Wigner and action intracules of a Gaussian pair

Two electrons that share the orbital exp(−ar²) have the Wigner intracule W(u,v) = (2/π) u²v² exp(−au² − v²/(4a)). Here u is the distance between the electrons and v is the magnitude of the difference of their momenta. Integrating W over v gives the position intracule, and integrating it over u gives the momentum intracule. The product s = uv is distributed as A(s) = (2/π) s² K₀(s), in which the exponent a does not appear. This page derives these results and evaluates them for the floating spherical Gaussian model of H₂.

1. Premises and conventions

We use Hartree atomic units, ħ = mₑ = e = 4πε₀ = 1. Lengths are in bohr, momenta in ħ/bohr and energies in hartree. The exponent a is in bohr⁻² and the action s is in units of ħ.

The symbols r, p, y, q, b, x, k, X, Q and C, with or without an index, are three-dimensional vectors, and r² means r·r. The symbols u, v and s are non-negative scalars. An integral without limits runs over all space.

The two electrons form a singlet and occupy one spherical Gaussian orbital with centre C and exponent a > 0. The spatial wavefunction is

Ψ(r₁,r₂) = φ(r₁) φ(r₂),   φ(r) = (2a/π)^(3/4) exp(−a|r − C|²).   (1)

No operator on this page acts on spin, so the normalised spin function contributes a factor 1 to each average. There is one electron pair, and each intracule is normalised to 1. Statements made for a general Ψ assume that it is normalised, smooth and rapidly decreasing, so that integrations may be interchanged. The function (1) meets these conditions.

The momentum wavefunction is

Φ(p₁,p₂) = (2π)⁻³ ∫ Ψ(r₁,r₂) exp(−ip₁·r₁ − ip₂·r₂) d³r₁ d³r₂.

Two standard Gaussian integrals are used, for β > 0, real b and m > −1:

∫ exp(−βy² + ib·y) d³y = (π/β)^(3/2) exp(−b²/(4β)),   (2)

∫₀^∞ tᵐ exp(−βt²) dt = Γ((m+1)/2) / (2β^((m+1)/2)).   (3)

Equation (2) with b = 0 and β = 2a shows that φ is normalised.

2. The Wigner function and the four intracules

The two-electron Wigner function is defined by

F(r₁,r₂,p₁,p₂) = (2π)⁻⁶ ∫ Ψ*(r₁ + y₁/2, r₂ + y₂/2) Ψ(r₁ − y₁/2, r₂ − y₂/2) exp(ip₁·y₁ + ip₂·y₂) d³y₁ d³y₂.   (4)

It is real, because reversing the signs of y₁ and y₂ turns the integrand into its complex conjugate.

Integrating (4) over both momenta produces (2π)⁶ δ(y₁) δ(y₂), which sets y₁ = y₂ = 0. To integrate it over both positions instead, take rᵢ + yᵢ/2 and rᵢ − yᵢ/2 as new variables. The Jacobian is 1, yᵢ is the difference of the new variables, and the integral splits into Φ* times Φ. Hence

∫ F d³p₁ d³p₂ = |Ψ|²,   ∫ F d³r₁ d³r₂ = |Φ|².   (5)

Now introduce relative and collective variables:

x = r₁ − r₂,   X = (r₁ + r₂)/2,   k = p₁ − p₂,   Q = p₁ + p₂.   (6)

By this convention k is the full momentum difference, and the momentum conjugate to x is k/2. The inverse relations are r₁ = X + x/2, r₂ = X − x/2, p₁ = (Q + k)/2 and p₂ = (Q − k)/2. For each Cartesian direction the Jacobian has magnitude 1 for the positions and 1/2 for the momenta. In three dimensions, therefore,

d³r₁ d³r₂ = d³X d³x,   d³p₁ d³p₂ = (1/8) d³Q d³k.   (7)

Squaring and adding the inverse relations gives

r₁² + r₂² = 2X² + x²/2,   p₁² + p₂² = (Q² + k²)/2.   (8)

Write dτ = d³r₁ d³r₂ d³p₁ d³p₂. The position, momentum, Wigner and action intracules are defined, in that order, by

P(u) = ∫ |Ψ|² δ(u − |x|) d³r₁ d³r₂,   (9)

M(v) = ∫ |Φ|² δ(v − |k|) d³p₁ d³p₂,   (10)

W(u,v) = ∫ F δ(u − |x|) δ(v − |k|) dτ,   (11)

A(s) = ∫ F δ(s − |x||k|) dτ.   (12)

The action variable in (12) is the product of the two magnitudes, |x| times |k|.

Integrating (11) over v removes the second delta function. The first relation in (5) then turns what remains into (9). Integrating over u and using the second relation in (5) gives (10) in the same way. So for a general Ψ

∫₀^∞ W(u,v) dv = P(u),   ∫₀^∞ W(u,v) du = M(v).   (13)

The delta function in (12) depends on the phase-space point through |x| and |k|, so A follows from W. For u > 0 we have δ(s − uv) = δ(v − s/u)/u, and for s > 0

A(s) = ∫₀^∞ ∫₀^∞ W(u,v) δ(s − uv) dv du = ∫₀^∞ W(u, s/u) du/u.   (14)

3. The Wigner function of the Gaussian pair

Shifting both electrons by the same vector leaves x unchanged and translates F without altering its dependence on the momenta. The intracules are therefore independent of C, and we put C = 0.

For the product (1), the integral (4) separates into F = w(r₁,p₁) w(r₂,p₂), with

w(r,p) = (2π)⁻³ ∫ φ(r + y/2) φ(r − y/2) exp(ip·y) d³y.

The cross terms cancel in (r + y/2)² + (r − y/2)² = 2r² + y²/2. The product of orbitals is thus (2a/π)^(3/2) exp(−2ar²) exp(−ay²/2). Equation (2) with β = a/2 and b = p does the integral:

w(r,p) = (2π)⁻³ (2a/π)^(3/2) (2π/a)^(3/2) exp(−2ar² − p²/(2a)) = π⁻³ exp(−2ar² − p²/(2a)).   (15)

Multiply two such factors and insert (8):

F = π⁻⁶ exp(−4aX² − Q²/(4a)) exp(−ax² − k²/(4a)).   (16)

This F is positive everywhere and, by (5), integrates to 1. For the Gaussian pair, W and A are therefore probability densities. The collective variables X and Q stand in one factor of (16), and the relative variables x and k stand in the other.

4. The Wigner intracule

Insert (16) and (7) into (11). The delta functions do not contain X or Q, so these variables are integrated first, by (2) with b = 0:

∫ exp(−4aX²) d³X = (π/(4a))^(3/2),   ∫ exp(−Q²/(4a)) d³Q = (4πa)^(3/2).

The product of the two is π³, and the exponent a has cancelled from it. With the factor π⁻⁶ from (16) and the factor 1/8 from (7),

W(u,v) = (1/(8π³)) ∫ exp(−ax² − k²/(4a)) δ(u − |x|) δ(v − |k|) d³x d³k.

The integrand does not depend on the directions of x and k. The two delta functions therefore contribute the sphere areas 4πu² and 4πv². Since 16π²/(8π³) = 2/π,

W(u,v) = (2/π) u²v² exp(−au² − v²/(4a)).   (17)

Setting the derivatives of ln W to zero gives 2/u = 2au and 2/v = v/(2a). These equations have one positive solution, and W vanishes on both axes and at infinity. The maximum thus lies at

uₘ = 1/√a,   vₘ = 2√a.   (18)

As a varies, the maximum moves along the hyperbola uv = 2. Its height is (8/π) exp(−2) = 0.345 for every a.

5. The same result as an integral over the wavefunction

W can also be written as an integral over Ψ in position space, without forming F first. In the variables (6), the phase in (4) is

p₁·y₁ + p₂·y₂ = Q·(y₁ + y₂)/2 + k·(y₁ − y₂)/2.

The integral over Q, taken with the factor 1/8 from (7), gives (2π)³ δ(y₁ + y₂). We may then put y₁ = q and y₂ = −q, and the remaining phase is k·q. The integral of exp(ik·q) over the sphere |k| = v is 4πv² j₀(v|q|), where j₀(t) = (sin t)/t. The delta function in u leaves u² times an integral over the directions Ω of x. Collecting the constants, 4π/(2π)³ = 1/(2π²), we obtain for a general Ψ

W(u,v) = (u²v²/(2π²)) ∫ Ψ*(r₁ + q/2, r₂ − q/2) Ψ(r₁ − q/2, r₂ + q/2) j₀(v|q|) d³q d³X dΩ,   (19)

with r₁ = X + x/2, r₂ = X − x/2 and |x| = u. When Ψ is a product of orbitals, this is an integral over four orbital factors.

For (1) the four factors multiply to (2a/π)³ exp(−4aX² − au² − aq²). The Ω integral gives 4π and the X integral gives (π/(4a))^(3/2). In the q integral, j₀ is the directional average of a plane wave and multiplies a spherical function. Equation (2) therefore applies with |b| = v and gives (π/a)^(3/2) exp(−v²/(4a)). The constants combine to

(1/(2π²)) · 4π · (2a/π)³ · (π/(4a))^(3/2) · (π/a)^(3/2) = 2/π,

which reproduces (17).

6. Marginals and moments

Equation (3) with m = 2 gives

∫₀^∞ v² exp(−v²/(4a)) dv = 2√π a^(3/2),   ∫₀^∞ u² exp(−au²) du = √π/(4a^(3/2)).

The marginals (13) of (17) are then

P(u) = (4a^(3/2)/√π) u² exp(−au²),   (20)

M(v) = v² exp(−v²/(4a)) / (2√π a^(3/2)).   (21)

The definitions (9) and (10) lead to the same functions directly. By (8), |Ψ|² = (2a/π)³ exp(−4aX² − ax²). Its integral over X is (a/π)^(3/2) exp(−ax²), and multiplying by 4πu² at |x| = u gives (20). By (2) and (8), |Φ|² = (2πa)⁻³ exp(−(Q² + k²)/(4a)). Its integral over Q, with the factor 1/8, is (4πa)^(−3/2) exp(−k²/(4a)), and multiplying by 4πv² at |k| = v gives (21).

The prefactors of (20) and (21) multiply to 2/π, so

W(u,v) = P(u) M(v).   (22)

In the Gaussian pair, u and v are thus statistically independent. Let angle brackets denote an average over W. For n > −3, equation (3) gives

⟨uⁿ⟩ = (2/√π) Γ((n+3)/2) a^(−n/2),   ⟨vⁿ⟩ = (2/√π) Γ((n+3)/2) (4a)^(n/2).   (23)

The case n = 0 confirms that P, M and W are normalised to 1. The cases n = 1 and n = 2 give

⟨u⟩ = 2/√(πa),   ⟨v⟩ = 4√(a/π),   ⟨u²⟩ = 3/(2a),   ⟨v²⟩ = 6a.   (24)

Two terms of the energy follow from these moments. The electron repulsion J is the average of 1/u, which is the case n = −1 of (23). For the kinetic energy T, expand ⟨v²⟩ = ⟨p₁²⟩ + ⟨p₂²⟩ − 2⟨p₁·p₂⟩, with the averages on the right taken over |Φ|². The last term vanishes, because |Φ|² is even in p₁ and in p₂ separately. Hence ⟨v²⟩ = 2T, and

J = 2√(a/π),   T = 3a.   (25)

7. The action intracule

Insert (17) into (14). On the hyperbola v = s/u the prefactor u²v² equals s² and comes out of the integral:

A(s) = (2/π) s² ∫₀^∞ exp(−au² − s²/(4au²)) du/u.   (26)

Substitute u² = (s/(2a)) exp(t). Then du/u = dt/2, and t runs over the whole real line. The two terms in the exponent become

au² = (s/2) exp(t),   s²/(4au²) = (s/2) exp(−t),

and their sum is s cosh t. The exponent a has now left both the integrand and the limits. Because cosh t is even, half the integral over the real line equals the integral from 0 to ∞. The modified Bessel functions of the second kind have, for s > 0, the representation

Kₙ(s) = ∫₀^∞ exp(−s cosh t) cosh(nt) dt.   (27)

The integral in (26) is the case n = 0, so

A(s) = (2/π) s² K₀(s).   (28)

Moments. By (22) the average of sⁿ is ⟨uⁿ⟩⟨vⁿ⟩, and the powers of a in (23) cancel:

⟨sⁿ⟩ = (4/π) 2ⁿ [Γ((n+3)/2)]².   (29)

This gives ⟨s⁰⟩ = 1, ⟨s⟩ = 8/π = 2.546 and ⟨s²⟩ = 9. The standard deviation is √(9 − 64/π²) = 1.586.

The same moments follow from (28), which checks its prefactor. Insert (27) and integrate over s first. For n = 0, 1, 2 the result is

⟨sⁿ⟩ = (2/π) (n+2)! ∫₀^∞ (cosh t)^(−n−3) dt.

The substitution 1/cosh t = cos θ turns the last integral into that of (cos θ)^(n+2) from 0 to π/2. Its values are π/4, 2/3 and 3π/16, and the moments are again 1, 8/π and 9.

Maximum. Differentiating (27) gives K₀′ = −K₁. Therefore

dA/ds = (2/π) s K₀(s) [2 − f(s)],   f(s) = s K₁(s)/K₀(s).

The modified Bessel equation of order zero, (sK₀′)′ = sK₀, implies f′ = (f² − s²)/s. Since cosh t > 1 for t > 0, equation (27) shows that K₁ > K₀. It follows that f > s and that f increases with s. Now f(1) = 1.43 is below 2, while f(2) exceeds 2. So A has a single maximum, at the root of

s K₁(s) = 2K₀(s).   (30)

The root is sₘ = 1.553, and A(sₘ) = 0.307. It lies below the product uₘvₘ = 2 from (18). The two need not coincide, because (14) integrates W along a whole hyperbola, whereas (18) locates a single point.

8. Why the exponent drops out

The independence of a follows from a scaling property of a general Ψ. For λ > 0 define the normalised, rescaled wavefunction λ³ Ψ(λr₁, λr₂). Insert it into (4) and take λy₁ and λy₂ as integration variables. Their Jacobian cancels the factor λ⁶, and the new Wigner function is

F(λr₁, λr₂, p₁/λ, p₂/λ).

In (12), now take λrᵢ and pᵢ/λ as integration variables. The volume element dτ is unchanged, because the six positions and the six momenta scale inversely. The product |x||k| is unchanged for the same reason. A uniform rescaling of Ψ therefore leaves A(s) as it was. The same substitution in (11) turns W(u,v) into W(λu, v/λ).

Rescaling the Gaussian pair replaces a by λ²a, so any two exponents are connected by such a rescaling. All Gaussian pairs (1) consequently share one action intracule.

9. Illustration: the floating spherical Gaussian model of H₂

The model has two fixed protons a distance R apart and the non-relativistic Coulomb Hamiltonian. Both electrons occupy the orbital (1). Its centre is placed at the bond midpoint, and its exponent is chosen to minimise the energy. All numbers below belong to this model.

The kinetic energy and the electron repulsion are given by (25). For the nuclear attraction we need the potential V(d) of the spherical density φ² at a distance d from its centre. By Gauss's law, the charge inside radius d acts as a point charge, and each shell outside contributes its charge divided by its radius. The inner part is

erf(√(2a) d)/d − 2√(2a/π) exp(−2ad²),

and the outer part is 2√(2a/π) exp(−2ad²). Their sum is V(d) = erf(√(2a) d)/d. There are four electron–proton pairs, each with d = R/2 and energy −V(R/2). Adding the proton repulsion gives

E(a,R) = 3a + 2√(a/π) − (8/R) erf(R√(a/2)) + 1/R.   (31)

At fixed R,

∂E/∂a = [3√(πa) + 1 − 4√2 exp(−aR²/2)] / √(πa).

The bracket rises monotonically with a, from 1 − 4√2 < 0 to infinity. There is thus one optimal exponent for each R, given by

3√(πa) + 1 = 4√2 exp(−aR²/2).   (32)

To optimise the bond length as well, use a and z = R√(a/2) as independent variables. Then

E = 3a − g(z)√a,   g(z) = (8 erf z − 1)/(√2 z) − 2/√π.

Where g ≤ 0 the energy is positive. Where g > 0, the minimum over a lies at √a = g/6 and equals −g²/12. The lowest energy therefore belongs to the largest g. The derivative is g′ = h(z)/(√2 z²), with

h(z) = (16/√π) z exp(−z²) − 8 erf z + 1.

We have h(0) = 1, h(∞) = −7 and h′ = −(32/√π) z² exp(−z²) < 0. So h has one zero, and g has its maximum there. The zero is z = 0.5884, where g = 3.387. The equilibrium of the model is then

a = g²/36 = 0.3186 bohr⁻²,
R = z√(2/a) = 1.474 bohr = 0.780 Å,
E = −g²/12 = −0.9559 hartree.

We compare it with a bond stretched to R = 3 bohr, for which the exponent comes from (32) and the energy from (31). The remaining entries follow from (18) and (24).

Quantity | equilibrium | stretched
a (bohr⁻²) | 0.3186 | 0.1411
E (hartree) | −0.9559 | −0.7934
uₘ (bohr) | 1.772 | 2.662
vₘ (ħ/bohr) | 1.129 | 0.7513
⟨u⟩ (bohr) | 1.999 | 3.004
⟨v⟩ (ħ/bohr) | 1.274 | 0.8478
⟨s⟩ = ⟨u⟩⟨v⟩ (ħ) | 2.546 | 2.546

Stretching the bond lowers the exponent. The position intracule widens by the factor 1.50, the square root of the ratio of the two exponents, and the momentum intracule narrows by the same factor.

The next table gives A(s), in units of 1/ħ. The two middle columns come from numerical quadrature of (26) with each exponent, and the last column comes from the closed form (28).

s (ħ) | equilibrium | stretched | (2/π) s² K₀(s)
1 | 0.2680 | 0.2680 | 0.2680
2 | 0.2900 | 0.2900 | 0.2900
4 | 0.1137 | 0.1137 | 0.1137

The stretch raises the energy of the model by 0.163 hartree and moves the maximum of W along the hyperbola uv = 2. The bond length enters the wavefunction (1) through the optimal exponent, so by section 8 the action intracule of this model is (2/π) s² K₀(s) at every R.

The equilibrium bond (a = 0.3186 bohr⁻²) and the stretched bond (a = 0.1411 bohr⁻²) are compared in the figure, where the points come from quadrature of (26) with each exponent and the curve is the closed form (28). Both sets of points fall on this one curve. It peaks at sₘ = 1.553, and its long tail towards large s puts the mean, ⟨s⟩ = 2.546, to the right of the maximum.

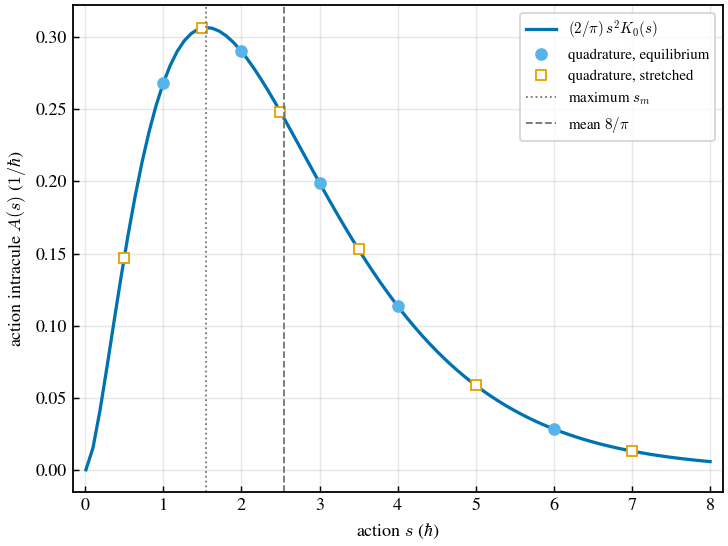

